Modular S and T matrices and the Gauss–Milgram relation

On a torus, the ground states of an Abelian Chern–Simons theory with an even K matrix carry an action of the modular group SL(2,ℤ). We construct the matrices S and T of its two generators, show that the group relation between them fixes the chiral central charge modulo 8, and recover the fusion rules from S.

1. Premises and notation

Set ħ = 1. The theory contains N compact U(1) gauge fields A^I, I = 1, …, N, with Lagrangian density

ℒ = (1/4π) K_IJ ε^μνρ A^I_μ ∂_ν A^J_ρ,   ε^012 = +1,   (1)

where repeated indices are summed. The matrix K is symmetric and integer, with det K ≠ 0. It is also even: its diagonal entries are even, so that m·Km is even for every integer vector m. Its eigenvalues are k₁, …, k_N, and its signature is σ = Σ_j sgn k_j. Space is a torus with coordinates s₁ and s₂ of period 1, and it contains no quasiparticles.

An anyon is labelled by a charge vector a ∈ ℤ^N. Fusion adds charges, and charges that differ by Km, with m ∈ ℤ^N, belong to the same type. The types therefore form the group G = ℤ^N/Kℤ^N, which has |det K| elements. Define

D = |det K|^(1/2),   β(a,b) = a·K⁻¹b,   θ_a = exp[iπβ(a,a)].   (2)

The phase θ_a is called the topological spin. Replacing a by a + Km changes β(a,b) by the integer m·b, and it changes β(a,a) by 2m·a + m·Km, which is even because K is even. Hence exp[2πiβ(a,b)] and θ_a are well defined on G. Since β is symmetric and bilinear,

θ_(a+b) = θ_a θ_b exp[2πiβ(a,b)],   θ_(−a) = θ_a.   (3)

Sums over anyon labels run over G unless another range is shown. They obey the orthogonality relation

Σ_b exp[2πiβ(a,b)] = D² δ_(a,0).   (4)

For a = 0 in G, each of the D² terms equals 1. For a ≠ 0 in G, the vector K⁻¹a has a noninteger component, so there is a b₀ with exp[2πiβ(a,b₀)] ≠ 1. The shift b → b + b₀ leaves the sum unchanged and also multiplies it by this factor, so the sum vanishes.

2. Ground states on the torus

The components A^I_0 are Lagrange multipliers. Because K is invertible, they force all magnetic fields to vanish. Up to a gauge transformation the fields are then uniform, A^I_1 = x^I(t) and A^I_2 = y^I(t), where x and y are the holonomies around the two cycles. Integrating (1) over the torus gives

L = (1/4π)(y·K dx/dt − x·K dy/dt) = (1/2π) y·K dx/dt + a total derivative.

The Hamiltonian vanishes, and the momentum conjugate to x is Ky/2π. Canonical quantization gives

[x^I, y^J] = 2πi (K⁻¹)^IJ.   (5)

The Wilson loops of charge a around the two cycles are X_a = exp(ia·x) and Y_a = exp(ia·y). For operators P and Q whose commutator is a number, the Baker–Campbell–Hausdorff formula reads exp(P + Q) = exp(P) exp(Q) exp(−[P,Q]/2). With (5) it yields

X_a Y_b = exp[−2πiβ(a,b)] Y_b X_a,   (6)

exp[ia·(y − x)] = θ_a Y_a X_(−a).   (7)

By (5), conjugation with Y_(Km) shifts x by 2πm, and conjugation with X_(Km) shifts y by −2πm. These operators thus perform the large gauge transformations, and by (6) they commute with every Wilson loop. We take the ground-state space to be the irreducible unitary representation of the loop algebra in which X_(Km) = Y_(Km) = 1. The labels of the loops then lie in G.

The X_a commute with one another, so they have a common eigenvector, whose eigenvalues form a character of G. By (4), the functions a ↦ exp[−2πiβ(a,b)] are D² distinct characters, which exhausts the characters of G. By (6), applying Y_b to an eigenvector multiplies its character by this function. A suitable Y_b therefore produces a normalized state |0⟩ with X_a|0⟩ = |0⟩ for all a. Defining |b⟩ = Y_b|0⟩, we obtain

X_a|b⟩ = exp[−2πiβ(a,b)] |b⟩,   Y_a|b⟩ = |a + b⟩.   (8)

These states have distinct characters and are therefore orthonormal. Their span is invariant under all loops, so by irreducibility it is the whole space. The ground-state degeneracy is D².

3. Construction of S and T

The modular group is generated by a quarter turn, which exchanges the cycles and reverses one of them, and a Dehn twist, which subtracts the first cycle from the second. We fix their action on the holonomies as

quarter turn: x → −y, y → x;   Dehn twist: x → x, y → y − x.   (9)

Both substitutions preserve (5). In view of (7), the unitary operators S and T that implement them must satisfy

S X_a S⁻¹ = Y_(−a),   S Y_a S⁻¹ = X_a,   (10)

T X_a T⁻¹ = X_a,   T Y_a T⁻¹ = θ_a Y_a X_(−a).   (11)

For a = Km, the second equation of (11) requires θ_(Km) = exp(iπ m·Km) = 1. The evenness of K is thus what makes the twist compatible with the gauge conditions.

The first equation of (10) shows that S|0⟩ is invariant under every Y_a. By (8) it is an equal superposition of all basis states, and we fix its phase by the convention S_00 > 0, so that S|0⟩ = D⁻¹ Σ_a |a⟩. The second equation gives S|b⟩ = S Y_b|0⟩ = X_b S|0⟩. The matrix elements S_ab = ⟨a|S|b⟩ are therefore

S_ab = D⁻¹ exp[−2πiβ(a,b)].   (12)

This matrix is symmetric, and it is unitary by (4). It satisfies (10) on every basis state: multiplying S_fb by exp[−2πiβ(f,a)] shifts b by a, and multiplying it by exp[−2πiβ(a,b)] shifts f by a.

The first equation of (11) shows that T|0⟩ is invariant under every X_a, so it equals |0⟩ times a phase. Write this phase as exp(−2πic/24), which defines a real number c modulo 24. The second equation gives T|a⟩ = θ_a Y_a X_(−a) T|0⟩, that is,

T_ab = δ_ab exp[iπβ(a,a) − 2πic/24].   (13)

By (3), this matrix satisfies (11) on every basis state. The loop algebra has now determined both operators, apart from the number c.

4. The modular relation

Under (9), conjugation by S² sends (x,y) to (−x,−y). Conjugation by ST sends (x,y) to (−y, x + y), and its third power also sends (x,y) to (−x,−y). The group SL(2,ℤ) is presented by the corresponding relations, S⁴ = 1 and (ST)³ = S². We require the matrices to obey them with no additional phase, and ask which values of c allow this.

From (12) and (4),

(S²)_ab = D⁻² Σ_f exp[−2πiβ(a + b, f)] = δ_(a+b,0) ≡ C_ab.   (14)

The matrix C is charge conjugation. It obeys C² = 1, so S⁴ = 1.

For the second relation, let Θ be the diagonal matrix with entries θ_a, and define the normalized Gauss sum

γ = D⁻¹ Σ_a θ_a.   (15)

Equation (3) lets us complete the square: θ_f exp[−2πiβ(a + b, f)] = θ_(f−a−b)/θ_(a+b). As f runs over G, so does f − a − b. Hence

(SΘS)_ab = D⁻² Σ_f θ_f exp[−2πiβ(a + b, f)] = γ/(D θ_(a+b)) = γ θ_a⁻¹ S_ab θ_b⁻¹,

where the last step uses (3) again. In matrix form, SΘS = γΘ⁻¹SΘ⁻¹. Multiplying on the right by ΘSΘ gives

(SΘ)³ = γ Θ⁻¹S²Θ = γC,

since θ_(−a) = θ_a makes C commute with Θ. Restoring the phase in T = exp(−2πic/24) Θ, we find

(ST)³ = γ exp(−2πic/8) C.   (16)

Thus (ST)³ = S² = C holds if and only if γ = exp(2πic/8).

5. Evaluation of the Gauss sum

To compute γ, extend the sum to the whole lattice with a Gaussian cutoff η > 0:

g(η) = D η^(N/2) Σ_(a∈ℤ^N) exp(iπ a·K⁻¹a − πη a·a).   (17)

We take the limit η → 0 in two ways.

First, split ℤ^N into its classes modulo Kℤ^N, on each of which θ_a is constant. In the variable u = √η a, each class is a translated lattice with cell volume η^(N/2) D². Its Gaussian sum is a Riemann sum, and η^(N/2) times that sum tends to D⁻² ∫ exp(−πu·u) d^Nu = D⁻². Adding the classes gives

g(η) → D⁻¹ Σ_a θ_a = γ.   (18)

Second, write the summand as exp(−π a·Ba), with B = η − iK⁻¹, where scalars stand for multiples of the unit matrix. The real part of B is positive definite, so the Poisson summation formula applies. An orthogonal transformation that diagonalizes K factorizes the Fourier transform into one-dimensional Gaussian integrals, with the result

Σ_(a∈ℤ^N) exp(−π a·Ba) = Π_j (η − i/k_j)^(−1/2) Σ_(m∈ℤ^N) exp(−π m·B⁻¹m).   (19)

Each square root is the one with positive real part. As η → 0, the argument of η − i/k_j tends to −(π/2) sgn k_j. Therefore

Π_j (η − i/k_j)^(−1/2) → Π_j |k_j|^(1/2) exp[(iπ/4) sgn k_j] = D exp(iπσ/4).   (20)

For the remaining sum, use the identity

B⁻¹ = iK + ηK²(1 + iηK)⁻¹,

which follows for each eigenvalue from 1/(η − i/k) = ik/(1 + iηk). The first term contributes exp(−iπ m·Km) = 1, because K is even. With u = √η m, what remains is a Riemann sum of exp[−π u·K²(1 + iηK)⁻¹u] with cell volume η^(N/2). Once η|k_j| ≤ 1 for all j, the modulus of this function is bounded by exp(−π u·K²u/2). Dominated convergence then gives

η^(N/2) Σ_(m∈ℤ^N) exp(−π m·B⁻¹m) → ∫ exp(−π u·K²u) d^Nu = D⁻².   (21)

Inserting (19), (20) and (21) into (17) gives g(η) → exp(iπσ/4). Comparison with (18) proves Milgram's formula,

γ = exp(2πiσ/8).   (22)

Define the quantum dimensions by d_a = S_0a/S_00. By (12) they all equal 1, and D² = Σ_a d_a². Equations (16) and (22) then combine into the Gauss–Milgram relation: for every even nondegenerate K, the matrices (12) and (13) satisfy (ST)³ = S² = C precisely when

D⁻¹ Σ_a d_a² θ_a = exp(2πic/8),   that is,   c ≡ σ (mod 8).   (23)

Replacing c by c + 8 multiplies T by a cube root of unity and leaves (ST)³ unchanged, so the modular relation determines c no further.

To interpret σ, take the edge theory of (1) to consist of N bosons φ with Lagrangian density (1/4π)(∂_tφ·K∂_sφ − ∂_sφ·V∂_sφ), where s runs along the edge and V is symmetric and positive definite. The equation of motion is ∂_t∂_sφ = K⁻¹V∂_s²φ, so the direction of each mode is set by the sign of an eigenvalue of K⁻¹V. This matrix is similar to V^(1/2)K⁻¹V^(1/2), which has signature σ by Sylvester's law of inertia. Each chiral boson has central charge 1. Counting the modes of positive eigenvalue as positive, the chiral central charge of the edge is σ. The bulk spins thus fix it modulo 8, and we choose c = σ in (13).

6. Fusion rules from S

The fusion coefficients are defined by Y_a Y_b = Σ_e N_ab^e Y_e. Applying both sides to |0⟩ shows that N_ab^e = ⟨e|Y_a|b⟩. By (10), Y_a = S⁻¹X_a S. By (8) and (12), X_a is diagonal, with eigenvalue S_af/S_0f on |f⟩. Since S is symmetric and unitary, taking the matrix element gives the Verlinde formula,

N_ab^e = Σ_f S_af S_bf (S_ef)* / S_0f,   (24)

where the asterisk denotes complex conjugation. Inserting (12) and using (4),

N_ab^e = D⁻² Σ_f exp[−2πiβ(a + b − e, f)] = δ_(a+b,e).

The matrix S therefore returns the addition of charges in G.

7. Illustration: toric code and double semion

Consider the two model phases defined by the following matrices, written row by row:

toric code: K = [[0, 2], [2, 0]];   double semion: K = [[2, 0], [0, −2]].

Both have eigenvalues 2 and −2, so c = σ = 0. In both, Kℤ² consists of the vectors with even components, so G = ℤ₂ × ℤ₂. The phases share their degeneracy and their fusion rules, and C = 1 because each anyon is its own inverse. Order the labels as (0,0), (1,0), (0,1), (1,1).

For the toric code, β(a,b) = (a₁b₂ + a₂b₁)/2, and (12) and (13) give

S = (1/2) [[1, 1, 1, 1], [1, 1, −1, −1], [1, −1, 1, −1], [1, −1, −1, 1]],
T = diag(1, 1, 1, −1).

For the double semion, β(a,b) = (a₁b₁ − a₂b₂)/2, and

S = (1/2) [[1, 1, 1, 1], [1, −1, 1, −1], [1, 1, −1, −1], [1, −1, −1, 1]],
T = diag(1, i, −i, 1).

To compare the two twists, prepare the state S|0⟩ and apply T n times. This state has weight D⁻² on each basis state, so its return probability is

P_n = |⟨0|S⁻¹TⁿS|0⟩|² = |tr Tⁿ|²/D⁴.   (25)

Equation (22) gives |tr T| = D, hence P₁ = 1/D² for every even K. A single twist therefore gives the same return probability in the two phases.

The table lists these quantities together with the cutoff sum (17), evaluated over |a₁|, |a₂| ≤ 8. That sum is real in both models: each toric-code term is real, and exchanging a₁ with a₂ conjugates each double-semion term.

Quantity | Toric code | Double semion
Degeneracy D² | 4 | 4
g(η) at η = 0.25 | 1.1654 | 1.0075
g(η) at η = 0.1 | 1.0016 | 1.0000
Gauss sum γ | 1.0000 | 1.0000
Modulus of tr T | 2 | 2
Modulus of tr T² | 4 | 0
P₁ | 0.25 | 0.25
P₂ | 1.00 | 0

In both columns the smaller cutoff brings g(η) closer to γ = 1, the value that (23) requires for c ≡ 0 (mod 8). Degeneracy, fusion rules and central charge thus agree. The modulus of tr T² differs, and it is unchanged both by a change of basis and by a change of the overall phase of T, so the two modular representations are inequivalent. Two Dehn twists return the state S|0⟩ to itself in the toric code and carry it into an orthogonal state in the double semion phase.

The two curves of g(η) settle onto the same limit γ = 1 as the cutoff η is lowered, the double semion sooner than the toric code. They show the sum (17) for the two K matrices, again evaluated over |a₁|, |a₂| ≤ 8. The common limit is the value that Milgram's formula (22) gives for σ = 0, so the Gauss sum γ does not distinguish the two phases.

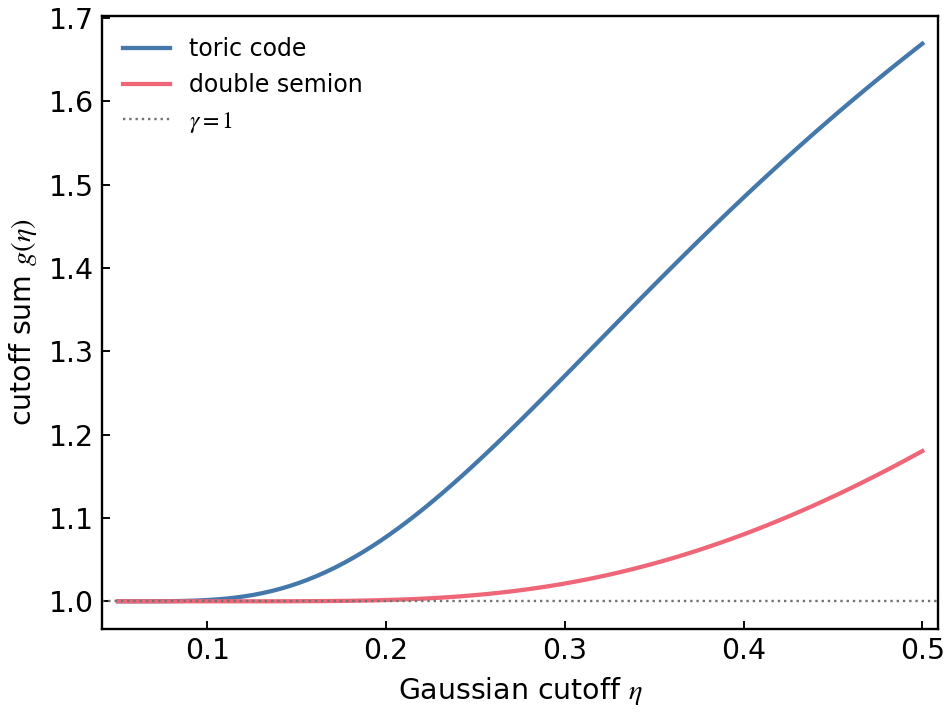

